Dividing the gap between channel cracks: which gap is S?

The model

A nitride film (thickness h, plane-strain modulus E′) lies on polyimide (thickness b, shear modulus μ) bonded to rigid silicon. Parallel channels cut the film but not the polyimide. Before cracking, the film carries uniform tension σ across the channels. Everything is elastic, and strain along the channels stays fixed.

If the film moves by u(x), the polyimide resists with shear stress μu/b. Force balance gives

E′h u″ = μu/b, so u″ = u/L² with L = √(E′hb/μ).

A strip of width w has stress-free edges, σ + E′u′ = 0 at x = ±w/2. Hence

u = −(σL/E′) sinh(x/L)/cosh(w/2L).

Per unit channel length, the energy that cracking can release is

W(w) = ∫ [h(σ + E′u′)²/(2E′) + μu²/(2b)] dx = hG∞ [w/2L − tanh(w/2L)],

integrated from −w/2 to w/2, with G∞ = σ²L/E′.

The model stack has h = 0.5 µm and b = 2 µm. Assumed parameters are E′ = 200 GPa, μ = 1 GPa, σ = 300 MPa and fracture energy Γ = 3 J/m². They give L = 14.1 µm and G∞ = 6.36 J/m².

WRONG ATTEMPT: its answer is false

"A new midway channel leaves two strips of width S, where there was one of width 2S. Thus

G = [W(2S) − 2W(S)]/h = G∞ [2 tanh(S/2L) − tanh(S/L)].

Setting G = Γ gives S = 24.9 µm. The smallest gap that can still be divided is therefore 24.9 µm."

Stop and predict: does a strip this wide hold enough energy to pay for a channel?

The symptom

No. At w = 24.9 µm, W/h = 1.11 J/m², which is less than Γ. Even releasing all of it could not pay for the new channel.

The faulty line

The fault is the last sentence of the attempt. Its S is the width of each strip after the cut, but the question asks for the gap before it.

Stop and predict: if S is the initial gap, which widths belong in the energy difference?

The mended derivation

One strip of width S becomes two of width S/2:

G = [W(S) − 2W(S/2)]/h.

The terms linear in width cancel, leaving

G = G∞ [2 tanh(S/4L) − tanh(S/2L)].

Put t = tanh(S/4L). Since tanh(S/2L) = 2t/(1 + t²),

G = 2G∞ t³/(1 + t²).

Stop and predict: does G rise or fall as the gap widens?

Its derivative with respect to t is 2G∞ t²(3 + t²)/(1 + t²)², which is positive for t > 0. So G rises with S, from 0 towards G∞. For 0 < Γ < G∞, one gap satisfies G = Γ, and narrower gaps have G < Γ. The smallest divisible gap is

S_min = 4L artanh(t_c), where 2t_c³/(1 + t_c²) = Γ/G∞.

Here t_c = 0.707 and S_min = 49.9 µm. Division leaves two gaps of 24.9 µm.

The size of the error

The wrong answer is half the right one, too small by 24.9 µm. At the wrongly accepted initial gap, the driving force is 0.772 J/m², against the required 3 J/m².

The mended G is compared with the wrong attempt's G, both plotted against the initial gap S, with L = 14.1 µm and G∞ = 6.36 J/m² held fixed. The wrong curve reaches Γ already at 24.9 µm, where the mended one is still far below it; the mended curve gets there only at 49.9 µm.

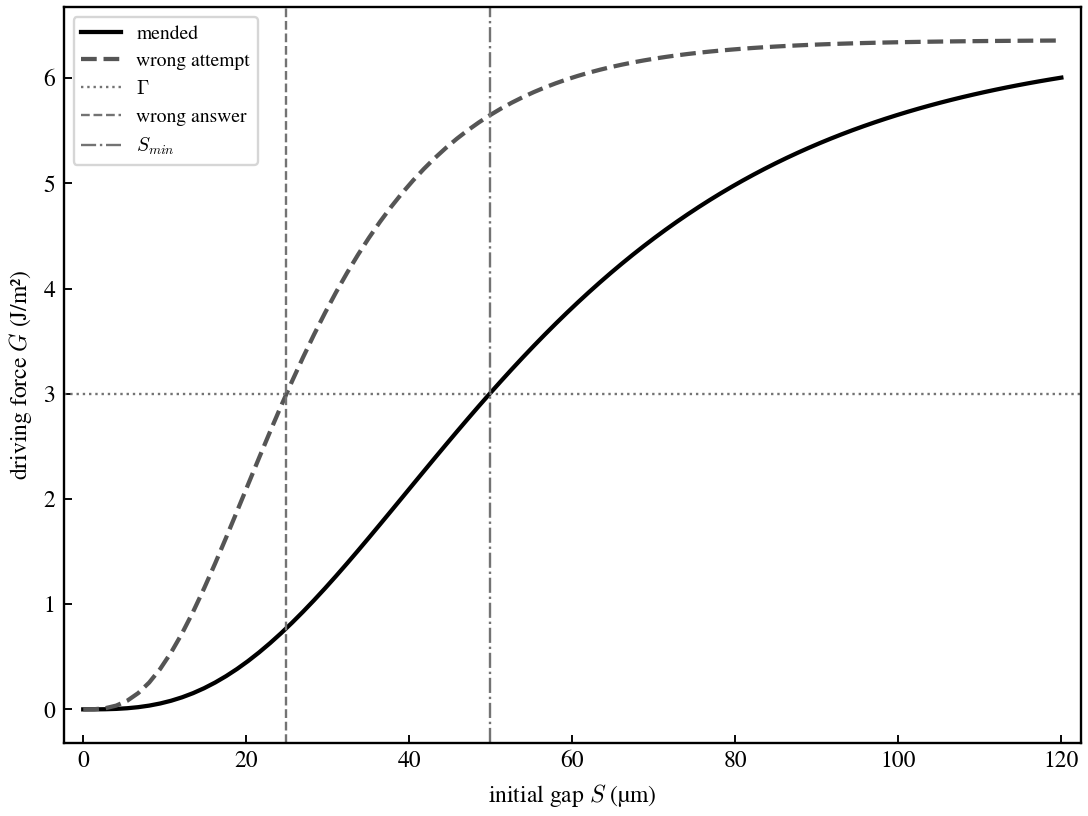

